\section{Refraction of Incident Self-Ions by the Surface Attraction}

\subsection{Model and question}

A flat tungsten surface receives W$^+$ and Ar$^+$ ions, each with kinetic energy $E=$ 50 eV. Let $z$ run along the inward normal and $x$ along the surface in the plane of incidence. The angle of incidence $\theta$ and the angle $\theta_i$ after entry are both measured from the inward normal, so that $\theta\to\pi/2$ is grazing incidence. Potential energies are zero for a particle at rest outside.

The model rests on four premises.
\begin{enumerate}
\item Each ion is neutralised ahead of the surface without a change of its velocity, and electric image forces are left out. The energy $E$ and the angle $\theta$ describe the particle just before it meets the attractive layer.
\item The attractive layer is planar. A particle of species $p$ has a potential energy $V_p(z)$ that falls monotonically from $0$ outside to $-U_p$ inside, with $U_p\ge 0$.
\item A tungsten particle is bound to the surface, and its depth equals the surface binding energy, $U_{\mathrm W}=U_s$, with the assumed value $U_s=$ 9 eV.
\item An argon particle forms no bond with the surface, and the model contains no other attraction for it.
\end{enumerate}
The motion is classical, and $\theta_i$ refers to the path between entry and the first collision inside.

The question is: at which angle, and with which kinetic energy, does each species enter when $\theta=$ 80$^\circ$, and what becomes of the two angles at grazing incidence?

\subsection{A wrong attempt}

\textbf{The solution in this subsection is wrong.} It runs as follows.

``The attraction belongs to the tungsten surface. Every particle that crosses the surface therefore falls through the same potential step,
\begin{equation}
U_{\mathrm W}=U_{\mathrm{Ar}}=U_s \qquad\text{(wrong)}.
\label{eq:faulty}
\end{equation}
The step raises the kinetic energy from $E$ to $E+U_s$ and leaves the momentum along the surface unchanged. For both species this gives
\begin{equation}
\cos\theta_i=\sqrt{\frac{E\cos^2\theta+U_s}{E+U_s}}
\qquad\text{(wrong for Ar)}.
\label{eq:wrongangle}
\end{equation}
At $\theta=$ 80$^\circ$ the W and the Ar particles both enter at $\theta_i=$ 65.0$^\circ$ with a kinetic energy of 59 eV. At grazing incidence both enter at 67.0$^\circ$.''

\subsection{The symptom}

The answer for argon fails in the limit of a slow particle. Let $E\to 0$ at fixed $\theta<\pi/2$. Equation~(\ref{eq:wrongangle}) then gives $\cos\theta_i\to 1$, and the kinetic energy inside tends to $U_s$. An argon atom that starts practically at rest outside would thus arrive inside with 9 eV of kinetic energy.

Now remove this kinetic energy while the atom is inside, and carry the atom slowly back to its starting point. The potential energy returns to its first value, so the return costs the work $U_s$. An atom whose removal costs the work $U_s$ is bound by $U_s$. The attempt has therefore given argon a binding energy of 9 eV, although the fourth premise gives it none.

The path shows the same contradiction. Before its first collision no force acts on the argon particle, so by Newton's first law its path is straight and $\theta_i=\theta$. The attempt bends this path by 15.0$^\circ$.

\subsection{The faulty line}

The fault lies in Eq.~(\ref{eq:faulty}). A potential energy belongs to a pair, here the particle and the surface, and its depth has to be stated for each species. The conservation laws that follow Eq.~(\ref{eq:faulty}) are sound, and they give the right result for tungsten. The correct assignment is
\begin{equation}
U_{\mathrm W}=U_s,\qquad U_{\mathrm{Ar}}=0 .
\label{eq:depths}
\end{equation}

\subsection{The mended derivation}

Let a particle of species $p$ have mass $m$. Its momentum before the layer has the components
\begin{equation}
p_x=\sqrt{2mE}\,\sin\theta,\qquad p_z=\sqrt{2mE}\,\cos\theta .
\end{equation}
Since $V_p$ depends on $z$ alone, the force has no component along $x$, and $p_x$ is conserved. Conservation of energy at a point inside the layer reads
\begin{equation}
\frac{p_x^2+p_z(z)^2}{2m}+V_p(z)=E ,
\end{equation}
which with the conserved $p_x$ becomes
\begin{equation}
\frac{p_z(z)^2}{2m}=E\cos^2\theta-V_p(z).
\label{eq:normal}
\end{equation}
The right-hand side is positive for $\theta<\pi/2$, because $V_p\le 0$. The particle has no turning point in the layer and enters with $p_z>0$.

Behind the layer $V_p=-U_p$. The kinetic energy of the normal motion, $K_z=p_z^2/2m$, and the total kinetic energy $K$ are then
\begin{equation}
K_z=E\cos^2\theta+U_p,\qquad K=E+U_p .
\label{eq:energies}
\end{equation}
Since $\cos^2\theta_i=K_z/K$, the angle of entry is
\begin{equation}
\cos\theta_i=\sqrt{\frac{E\cos^2\theta+U_p}{E+U_p}} .
\label{eq:angle}
\end{equation}
Conservation of $p_x$ gives the same law in the form of a law of refraction,
\begin{equation}
\sin\theta=\sqrt{1+\frac{U_p}{E}}\;\sin\theta_i .
\label{eq:snell}
\end{equation}
For $U_p>0$ the square root exceeds 1, and an obliquely incident particle is turned towards the normal.

The shape of the layer drops out. To see this from the force itself, use $dt=m\,dz/p_z$ and integrate the normal force $-dV_p/dz$ over the passage, with $p_z(z)$ from Eq.~(\ref{eq:normal}):
\begin{equation}
\Delta p_z=\int\frac{-(dV_p/dz)\,m}{\sqrt{2m\,[E\cos^2\theta-V_p(z)]}}\,dz
=\sqrt{2m\,(E\cos^2\theta+U_p)}-\sqrt{2mE}\,\cos\theta .
\label{eq:impulse}
\end{equation}
The end values of $V_p$ fix the impulse. The mass cancels when the angle is formed from the ratio $p_x/p_z$. At equal $E$ and $\theta$ the two species therefore differ in their angle of entry through $U_p$, and their different masses cannot separate them.

\paragraph{Tungsten.} With $U_{\mathrm W}=U_s$, Eqs.~(\ref{eq:energies}) and (\ref{eq:angle}) give at $\theta=$ 80$^\circ$
\begin{equation}
\theta_{i,\mathrm W}=\arccos\sqrt{\frac{E\cos^2\theta+U_s}{E+U_s}} ,
\end{equation}
which is 65.0$^\circ$, and a kinetic energy of 59 eV.

\paragraph{Argon.} With $U_{\mathrm{Ar}}=0$, Eq.~(\ref{eq:angle}) reduces to $\cos\theta_i=\cos\theta$. Hence
\begin{equation}
\theta_{i,\mathrm{Ar}}=\theta,\qquad K_{\mathrm{Ar}}=E .
\end{equation}
The argon particle enters at 80$^\circ$ with 50 eV. The slow limit now holds as well: for $E\to 0$ the kinetic energy inside tends to zero, and the cycle described above binds no argon.

\subsection{Grazing incidence}

Let $\theta\to\pi/2$ from below. For tungsten, Eq.~(\ref{eq:energies}) leaves the normal energy $K_z=U_s$, while the motion along the surface keeps the energy $E$. The limiting angle $\theta_c$ follows from the ratio of the two:
\begin{equation}
\tan\theta_c=\sqrt{\frac{E}{U_s}},\qquad
\theta_c=\arctan\sqrt{\frac{E}{U_s}} .
\label{eq:grazing}
\end{equation}
In the model $\theta_c=$ 67.0$^\circ$. The tungsten particle enters at an angle of $\pi/2-\theta_c=\arctan\sqrt{U_s/E}$ to the surface plane, which is 23.0$^\circ$. By Eq.~(\ref{eq:snell}), $\theta_i$ grows with $\theta$, so all tungsten particles of energy $E$ enter within a cone of half-angle $\theta_c$ about the normal. For argon the limit is $\theta_i\to\pi/2$, and the cone opens to the full half-space.

The angle of entry $\theta_i$ is plotted against the angle of incidence $\theta$ for both species, with $E=$ 50 eV and the assumed $U_s=$ 9 eV held fixed. The argon line keeps to $\theta_i=\theta$, while the tungsten curve falls increasingly below it and levels off at the marked limit $\theta_c$.

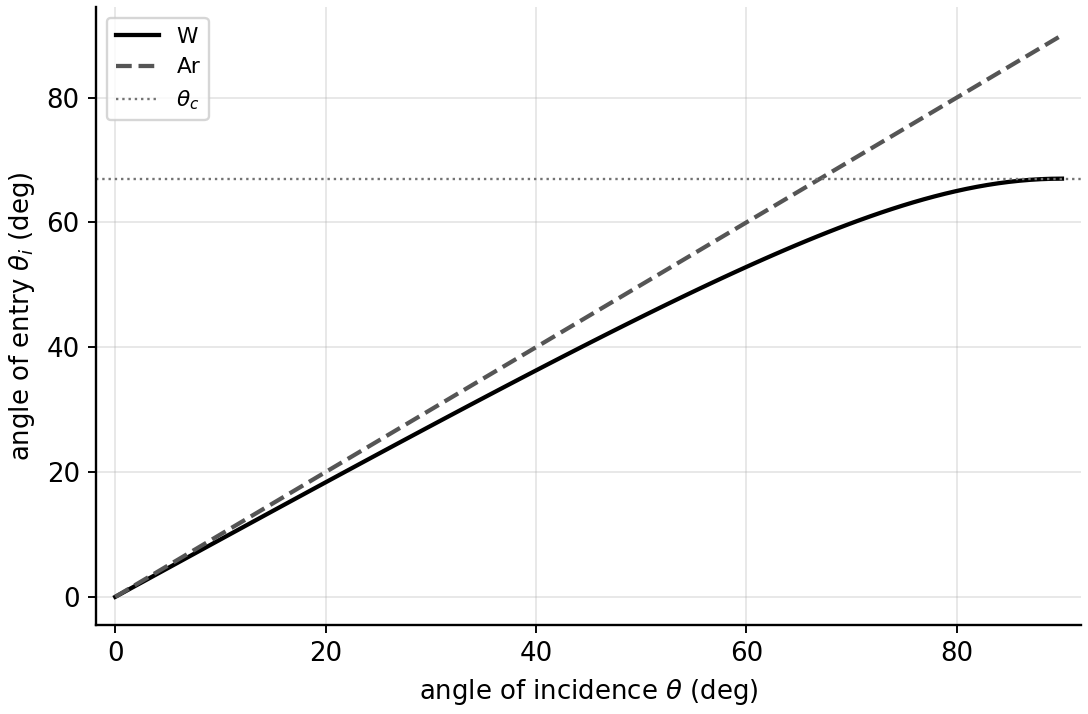

The number for $\theta_c$ rests on the assumed $U_s$. Differentiation of Eq.~(\ref{eq:grazing}) gives
\begin{equation}
\frac{d\theta_c}{d\ln U_s}=-\frac{\sqrt{E\,U_s}}{2\,(E+U_s)} .
\label{eq:sensitivity}
\end{equation}
To first order, a rise of $U_s$ by one per cent lowers $\theta_c$ by 0.10$^\circ$.

\subsection{Size of the error}

The wrong attempt gives argon the angle and the energies that belong to tungsten. Its errors for argon are therefore the differences between the two species in the mended solution. Table~\ref{tab:error} lists them for $E=$ 50 eV and the assumed $U_s$. The last row is the grazing limit.

\begin{table}[h]
\centering
\caption{Angles of entry and normal energies in the model. The columns for W also contain the values that the wrong attempt assigns to Ar.}
\label{tab:error}
\begin{tabular}{cccccc}
\hline
$\theta$ & $\theta_i$, W & $\theta_i$, Ar & $\theta-\theta_{i,\mathrm W}$ & $K_z$, W & $K_z$, Ar\\
(deg) & (deg) & (deg) & (deg) & (eV) & (eV)\\
\hline
30 & 27.4 & 30 & 2.6 & 46.5 & 37.5\\
60 & 52.9 & 60 & 7.1 & 21.5 & 12.5\\
80 & 65.0 & 80 & 15.0 & 10.5 & 1.5\\
90 & 67.0 & 90 & 23.0 & 9.0 & 0\\
\hline
\end{tabular}
\end{table}

The error of the angle grows steadily with $\theta$. From Eq.~(\ref{eq:snell}) with $U_p=U_s$,
\begin{equation}
\frac{d}{d\theta}\left(\theta-\theta_{i,\mathrm W}\right)
=1-\frac{\cos\theta}{\sqrt{\cos^2\theta+U_s/E}}>0 .
\label{eq:growth}
\end{equation}
Its upper bound is the grazing value $\arctan\sqrt{U_s/E}$. At fixed $\theta<\pi/2$, an expansion of Eq.~(\ref{eq:snell}) to first order in $U_s/E$ gives
\begin{equation}
\theta-\theta_{i,\mathrm W}\simeq\frac{U_s}{2E}\tan\theta .
\label{eq:small}
\end{equation}
At a fixed oblique angle the error thus falls as $1/E$ for large $E$, whereas the grazing value falls as $1/\sqrt{E}$.

The normal energy of argon is too large by $U_s$ at every angle. Relative to the correct value the attempt is too large by the factor
\begin{equation}
\frac{E\cos^2\theta+U_s}{E\cos^2\theta}=1+\frac{U_s}{E\cos^2\theta} ,
\label{eq:factor}
\end{equation}
which is 6.97 at $\theta=$ 80$^\circ$. The factor equals 2 where $\cos^2\theta=U_s/E$, that is at 64.9$^\circ$, and it is larger beyond this angle.

The same fault displaces the first collision. After a straight path of length $\ell$ behind the layer, the particle is at the depth $\ell\cos\theta_i$. At equal $\ell$ and $\theta=$ 80$^\circ$, the attempt puts the argon particle too deep by the factor $\cos\theta_{i,\mathrm W}/\cos\theta=$ 2.43. The total kinetic energy inside is too large by $U_s/E$, or 18 per cent.

\subsection{The error in reflected argon}

A particle that is scattered back has to cross the layer a second time, and the false attraction does not cancel on the round trip. Let the collisions inside leave a fraction $k$ of the kinetic energy $K$, with the assumed value $k=$ 0.4 for every outgoing direction. Let $\alpha$ be the angle between the outgoing path and the outward normal, before the layer is crossed.

In the outward passage the normal energy falls by $U_p$. A particle escapes if
\begin{equation}
k\,(E+U_p)\cos^2\alpha>U_p ,
\label{eq:escape}
\end{equation}
and its kinetic energy outside is then
\begin{equation}
E_{\mathrm{out}}=k\,(E+U_p)-U_p=kE-(1-k)\,U_p .
\label{eq:out}
\end{equation}
For argon $U_p=0$. Every particle with $\alpha<\pi/2$ escapes, and $E_{\mathrm{out}}=kE=$ 20 eV. With the faulty $U_p=U_s$ the escaping argon would have 14.6 eV, which is too low by $(1-k)U_s=$ 5.40 eV.

The faulty depth also holds argon back. Let the number of particles that reach the layer from inside, per unit time and solid angle, be proportional to $\cos\alpha$. Normalised over the outward hemisphere, the distribution in $\alpha$ is $2\sin\alpha\cos\alpha\,d\alpha$. For $k(E+U_s)>U_s$, Eq.~(\ref{eq:escape}) with $U_p=U_s$ fails beyond the angle $\alpha_m$ with $\cos^2\alpha_m=U_s/[k(E+U_s)]$. The fraction held back would be
\begin{equation}
f=\int_{\alpha_m}^{\pi/2}2\sin\alpha\cos\alpha\,d\alpha
=\cos^2\alpha_m=\frac{U_s}{k\,(E+U_s)} .
\label{eq:held}
\end{equation}
With the assumed parameters $f=$ 38.1 per cent, whereas the correct fraction for argon is zero. For tungsten particles with the same $k$ and the same distribution of directions, Eqs.~(\ref{eq:out}) and (\ref{eq:held}) hold with $U_p=U_s$, since their attraction acts on the way in and on the way out.